# Momentum tail of nodeless all-electron states

A plane-wave basis with cutoff wave number $q_c$ contains the Fourier components of kinetic energy up to $E_c=q_c^2/2$. The kinetic energy that an orbital carries above $q_c$ therefore measures what the basis leaves out. For a nodeless hydrogenic orbital it falls as a power of $q_c$, which we derive once in real space and once in momentum space.

## Conventions and result

We use Hartree atomic units: lengths in bohr, energies in hartree. One electron is bound in the potential $V=-Z/r$. Its orbital is $\psi=[u(r)/r]\,Y_{lm}$, with $\int_0^\infty u^2dr=1$. Nodeless means $u>0$ for all $r>0$, so the principal quantum number is $n=l+1$.

The Fourier transform is

$$\tilde\psi(\mathbf q)=(2\pi)^{-3/2}\int e^{-i\mathbf q\cdot\mathbf r}\psi(\mathbf r)\,d^3r=(-i)^l\phi_l(q)\,Y_{lm}(\hat{\mathbf q}).$$

Its radial part and the inverse relation contain the spherical Bessel function $j_l$:

$$\phi_l(q)=\sqrt{\frac2\pi}\int_0^\infty r\,j_l(qr)\,u(r)\,dr,\qquad u(r)=\sqrt{\frac2\pi}\;r\int_0^\infty q^2j_l(qr)\,\phi_l(q)\,dq. \tag{1}$$

By Parseval's theorem $\int_0^\infty q^2\phi_l^2\,dq=1$. The kinetic energy per electron above the cutoff is defined as

$$\Delta T(q_c)=\frac12\int_{q_c}^\infty q^4\phi_l(q)^2\,dq, \tag{2}$$

and the whole kinetic energy is $T=\Delta T(0)$.

With $\kappa=Z/(l+1)$, the result has three parts. At the nucleus the orbital has a cusp, with an amplitude $a$:

$$u=a\,r^{l+1}\left[1-\frac{Zr}{l+1}+\dots\right]. \tag{3}$$

Its transform is

$$\phi_l=\frac{C\,q^l}{(q^2+\kappa^2)^{l+2}},\qquad C^2=c_l\,\kappa^{2l+5},\qquad c_l=\frac{2^{4l+6}\,[(l+1)!]^2}{\pi\,(2l+2)!}, \tag{4}$$

so $\phi_l\simeq Cq^{-(l+4)}$ for $q\gg\kappa$. The kinetic energy above a cutoff $q_c\gg\kappa$ is

$$\Delta T\simeq\frac{c_l}{2l+3}\,\frac{\kappa^2}{2}\left(\frac{\kappa}{q_c}\right)^{2l+3}. \tag{5}$$

## Route 1: solve in real space, then transform

### The cusp

The radial equation at energy $\varepsilon$ is

$$-\frac12u''+\left[\frac{l(l+1)}{2r^2}-\frac Zr\right]u=\varepsilon u.$$

Insert the regular series $u=a\,r^{l+1}(1+br+\dots)$. The terms in $r^{l-1}$ cancel, and those in $r^l$ require

$$-\tfrac12\,b\,[(l+2)(l+1)-l(l+1)]-Z=0.$$

Hence $b=-Z/(l+1)$, which is (3).

### The orbital

Try $u=a\,r^{l+1}e^{-\kappa r}$, for which

$$\frac{u''}{u}=\frac{l(l+1)}{r^2}-\frac{2(l+1)\kappa}{r}+\kappa^2.$$

The radial equation holds at every $r$ if $\kappa=Z/(l+1)$ and $\varepsilon=-\kappa^2/2$. This function has no node, so it is the state sought. Normalization gives $a^2=(2\kappa)^{2l+3}/(2l+2)!$, and the virial theorem for a Coulomb potential gives $T=-\varepsilon=\kappa^2/2$.

### The transform

For $l=0$, with $j_0(y)=\sin y/y$, the integral in (1) is elementary:

$$\int_0^\infty r^2j_0(qr)\,e^{-\kappa r}dr=\frac{2\kappa}{(q^2+\kappa^2)^2}.$$

Higher $l$ follow from Rayleigh's formula,

$$j_l(qr)=\left(-\frac qr\right)^l\left(\frac1q\frac{\partial}{\partial q}\right)^lj_0(qr).$$

Its factor $r^{-l}$ cancels the extra $r^l$ in the orbital, and the exponential decay allows the derivatives to be taken outside the integral. Each application of $q^{-1}\partial_q$ turns $(q^2+\kappa^2)^{-s}$ into $-2s\,(q^2+\kappa^2)^{-s-1}$. After $l$ steps, starting from $s=2$,

$$\int_0^\infty r^{l+2}j_l(qr)\,e^{-\kappa r}dr=\frac{2^{l+1}(l+1)!\,\kappa\,q^l}{(q^2+\kappa^2)^{l+2}}.$$

Thus $C=\sqrt{2/\pi}\;2^{l+1}(l+1)!\,\kappa a$. Squaring and inserting $a^2$ gives (4).

### The kinetic tail

Put (4) into (2), with $x=q/\kappa$ and $x_c=q_c/\kappa$. The fraction of the kinetic energy above the cutoff is

$$f_l(x_c)=\frac{\Delta T}{T}=c_l\int_{x_c}^\infty\left(\frac{x}{1+x^2}\right)^{2l+4}dx. \tag{6}$$

The integrand equals $x^{-(2l+4)}(1+x^{-2})^{-(2l+4)}$. Over the range of integration the second factor lies between its value at $x_c$ and 1, so

$$\frac{c_l\,x_c^{-(2l+3)}}{2l+3}\,(1+x_c^{-2})^{-(2l+4)}<f_l(x_c)<\frac{c_l\,x_c^{-(2l+3)}}{2l+3}. \tag{7}$$

The ratio of the two bounds tends to 1 as $x_c\to\infty$. This proves (5) and shows that it is an upper bound at every cutoff.

## Route 2: solve in momentum space

### The integral equation

The Coulomb potential has the Fourier integral $\int e^{-i\mathbf k\cdot\mathbf r}V\,d^3r=-4\pi Z/k^2$. Write the energy as $-\kappa^2/2$, with $\kappa>0$ still unknown. By the convolution theorem the Schrödinger equation becomes

$$\frac{q^2+\kappa^2}{2}\,\tilde\psi(\mathbf q)=\frac{Z}{2\pi^2}\int\frac{\tilde\psi(\mathbf p)}{|\mathbf q-\mathbf p|^2}\,d^3p. \tag{8}$$

Let $S(\mathbf q)=q^lY_{lm}(\hat{\mathbf q})$, a homogeneous polynomial of degree $l$ that satisfies Laplace's equation. We try $\tilde\psi\propto S(\mathbf q)/(q^2+\kappa^2)^{l+2}$, which calls for the integral

$$J=\int\frac{S(\mathbf p)\,d^3p}{(p^2+\kappa^2)^{l+2}\,|\mathbf q-\mathbf p|^2}.$$

### Evaluating the integral

Combine the denominators with Feynman's identity,

$$\frac{1}{X^{l+2}\,W}=(l+2)\int_0^1\frac{(1-t)^{l+1}\,dt}{[(1-t)X+tW]^{l+3}}.$$

For $X=p^2+\kappa^2$ and $W=|\mathbf q-\mathbf p|^2$ the bracket is $k^2+D$, where $\mathbf k=\mathbf p-t\mathbf q$ and $D=(1-t)(\kappa^2+tq^2)$.

By the mean-value theorem for harmonic functions, the average of $S(\mathbf k+t\mathbf q)$ over the directions of $\mathbf k$ is $S(t\mathbf q)=t^lS(\mathbf q)$. The remaining integral over $\mathbf k$ is

$$\int\frac{d^3k}{(k^2+D)^{l+3}}=\frac{\pi^{3/2}\,\Gamma(l+\frac32)}{(l+2)!}\,D^{-(l+3/2)}.$$

Therefore

$$J=\frac{\pi^{3/2}\,\Gamma(l+\frac32)}{(l+1)!}\,S(\mathbf q)\int_0^1\frac{t^l(1-t)^{-1/2}\,dt}{(\kappa^2+tq^2)^{l+3/2}}.$$

The substitution $w=t(q^2+\kappa^2)/(\kappa^2+tq^2)$ turns the last integral into $B(l+1,\frac12)/[\kappa\,(q^2+\kappa^2)^{l+1}]$, where $B(\mu,\nu)=\Gamma(\mu)\Gamma(\nu)/\Gamma(\mu+\nu)$ is the beta function. The gamma functions cancel and leave

$$J=\frac{\pi^2\,S(\mathbf q)}{(l+1)\,\kappa\,(q^2+\kappa^2)^{l+1}}.$$

Both sides of (8) now have the same dependence on $\mathbf q$. They are equal if $\kappa=Z/(l+1)$.

### Identifying the state

Projected on angular momentum $l$, equation (8) reads

$$\frac{q^2+\kappa^2}{2}\,\phi_l(q)=\frac{Z}{\pi q}\int_0^\infty p\,Q_l\!\left(\frac{q^2+p^2}{2qp}\right)\phi_l(p)\,dp.$$

Here $Q_l$ is the Legendre function of the second kind, which is positive for $z>1$:

$$Q_l(z)=2^{-l-1}\int_{-1}^1\frac{(1-v^2)^l}{(z-v)^{l+1}}\,dv.$$

If a function $\phi_l$ changes sign, replacing it by $|\phi_l|$ keeps its norm and kinetic energy and lowers its potential energy. The lowest state of this $l$ therefore has a transform of one sign. Our positive solution cannot be orthogonal to that state, and bound radial levels are nondegenerate, so it is that state. By Sturm's oscillation theorem the lowest state is nodeless in $r$.

### Normalization and kinetic tail

Substitute $\tau=\kappa^2/(q^2+\kappa^2)$ in the norm:

$$1=C^2\int_0^\infty\frac{q^{2l+2}\,dq}{(q^2+\kappa^2)^{2l+4}}=\frac{C^2}{2\kappa^{2l+5}}\,B\!\left(l+\tfrac32,\,l+\tfrac52\right).$$

Hence $c_l=2/B(l+\frac32,l+\frac52)$, which the duplication formula of the gamma function converts to the value in (4). The same substitution in (2) gives an incomplete beta integral:

$$\Delta T=\frac{\kappa^2}{2}\,\frac{c_l}{2}\int_0^{\tau_c}\tau^{l+1/2}(1-\tau)^{l+3/2}\,d\tau,\qquad \tau_c=\frac{\kappa^2}{q_c^2+\kappa^2}. \tag{9}$$

Setting $\tau_c=1$ gives $T=\kappa^2/2$. For $q_c\gg\kappa$ we have $\tau_c\simeq(\kappa/q_c)^2$, and the integral approaches $\tau_c^{\,l+3/2}/(l+\frac32)$. This is (5).

### From the tail back to the cusp

Define $g(r)=u/r^{l+1}$ and $h(y)=j_l(y)/y^l$, with $h(0)=1/(2l+1)!!$. The inverse transform in (1) becomes

$$g(r)=\sqrt{\frac2\pi}\int_0^\infty q^{l+2}\phi_l(q)\,h(qr)\,dq.$$

At $r=0$ this is another beta integral:

$$a=g(0)=\sqrt{\frac2\pi}\,\frac{C\,B(l+\frac32,\frac12)}{2\kappa\,(2l+1)!!}=\sqrt{\frac\pi2}\,\frac{C}{2^{l+1}(l+1)!\,\kappa}.$$

For the slope, subtract $g(0)$ and set $y=qr$:

$$\frac{g(r)-g(0)}{r}=\sqrt{\frac2\pi}\int_0^\infty\left[q^{l+4}\phi_l(q)\right]_{q=y/r}\frac{h(y)-h(0)}{y^2}\,dy.$$

The square bracket is bounded and tends to $C$ as $r\to0$, so by dominated convergence it may be replaced by $C$. Integration by parts, with $h'=-j_{l+1}/y^l$, reduces the rest to

$$-\int_0^\infty\frac{j_{l+1}(y)}{y^{l+1}}\,dy=-\frac{\pi}{2^{l+2}(l+1)!}.$$

The slope is then

$$g'(0)=-\sqrt{\frac\pi2}\,\frac{C}{2^{l+1}(l+1)!}. \tag{10}$$

Thus $g'(0)/g(0)=-\kappa=-Z/(l+1)$, which is (3).

## The cutoff, with a model of copper 3d

**Fixed relative tolerance.** Require $\Delta T/T=\eta$. By (6), $l$ and $\eta$ determine $x_c$, whatever the value of $\kappa$. The cutoff is therefore proportional to $\kappa^2$:

$$E_c=\frac{\kappa^2x_c^2}{2}\simeq\frac{\kappa^2}{2}\left[\frac{c_l}{(2l+3)\,\eta}\right]^{2/(2l+3)}. \tag{11}$$

The last form holds for $x_c\gg1$, and by (7) it is an upper bound on the cutoff required.

**Fixed absolute tolerance.** Require $\Delta T=\delta$ instead. Then $\eta=2\delta/\kappa^2$, and for $x_c\gg1$ equation (11) gives $E_c\propto\kappa^{(4l+10)/(2l+3)}\,\delta^{-2/(2l+3)}$.

We model the copper 3d orbital as hydrogenic, with $l=2$ and an assumed effective $\kappa$ of 4 bohr$^{-1}$. The model's charge is $Z=3\kappa$ = 12, and its kinetic energy is 218 eV. The transform falls as $q^{-6}$ and $\Delta T$ as $q_c^{-7}$, with $c_2=2^{12}/(5\pi)$ = 261. Solving (9) for the cutoff gives these values for the model:

| $\delta$ per electron (meV) | $q_c/\kappa$ | $E_c$ from (9) (keV) | Upper bound from (11) (keV) |
|---|---|---|---|
| 100 | 4.84 | 5.11 | 5.50 |
| 10 | 6.86 | 10.2 | 10.6 |
| 1 | 9.61 | 20.1 | 20.5 |

In the power-law limit, a tolerance ten times tighter multiplies the cutoff by $10^{2/7}$ = 1.93. Doubling $\kappa$ multiplies the cutoff by 4 at fixed $\eta$. At a fixed $\delta$ of 1 meV it multiplies the cutoff by 5.98, against the limiting value $2^{18/7}$ = 5.94.

The kinetic energy above the cutoff, $\Delta T$, is plotted against $E_c$ for the model, with $l=2$ and $\kappa$ = 4 bohr$^{-1}$, together with the two bounds that follow from (7). At low cutoffs the exact curve bends over toward the whole kinetic energy, $T$ = 218 eV, and the power law (5) lies far above it. At high cutoffs the bounds close in on it and all three fall as $E_c^{-7/2}$, so the tabulated points already lie near the power law.

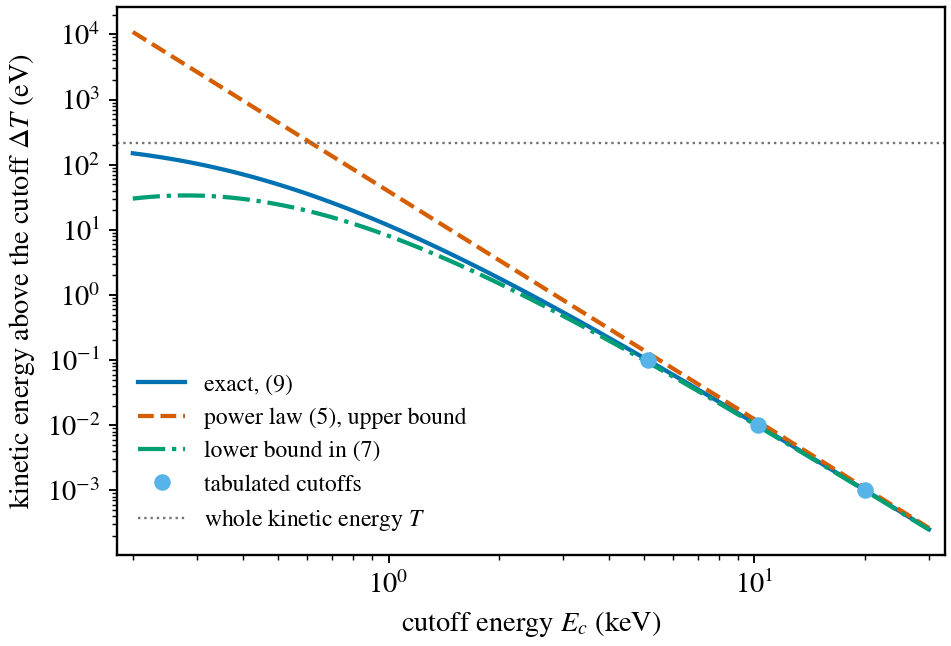

## What each route assumes

**Both routes** assume a nonrelativistic electron in an isolated, normalized bound state around a point charge. The wave number is continuous, and $\Delta T$ refers to the orbital as it is, without readjustment to the truncated basis.

**Route 1** assumes the solution that is regular at the origin. Its cusp step needs a potential $-Z/r$ plus a power series in $r$, because that series and the energy first enter at order $r^{l+1}$. Equation (3) thus also holds for a screened nucleus and for states with nodes. The exponential orbital and the virial step use the pure Coulomb potential at every radius.

**Route 2** assumes the pure Coulomb kernel at every momentum transfer. It uses no real-space solution, and it identifies the state through the positivity of that kernel. Its last step needs less: (10) holds for any state whose $q^{l+4}\phi_l$ is bounded and has a limit, with $C$ standing for that limit.

For a state that meets these two weaker premises, (3) and (10) combine to give

$$\lim_{q\to\infty}q^{l+4}\phi_l(q)=\sqrt{\frac2\pi}\;2^{l+1}\,l!\,Z\,a. \tag{12}$$

Here $Z$ is the coefficient of the $-1/r$ singularity, which is the bare nuclear charge. An orbital with the model's amplitude $a$ at a bare copper nucleus, $Z$ = 29, would have a limiting tail amplitude 2.42 times the model's. A pseudopotential that is a regular power series at the origin has $Z=0$ in (12), so under the same premises the $q^{-(l+4)}$ term is absent from its orbitals.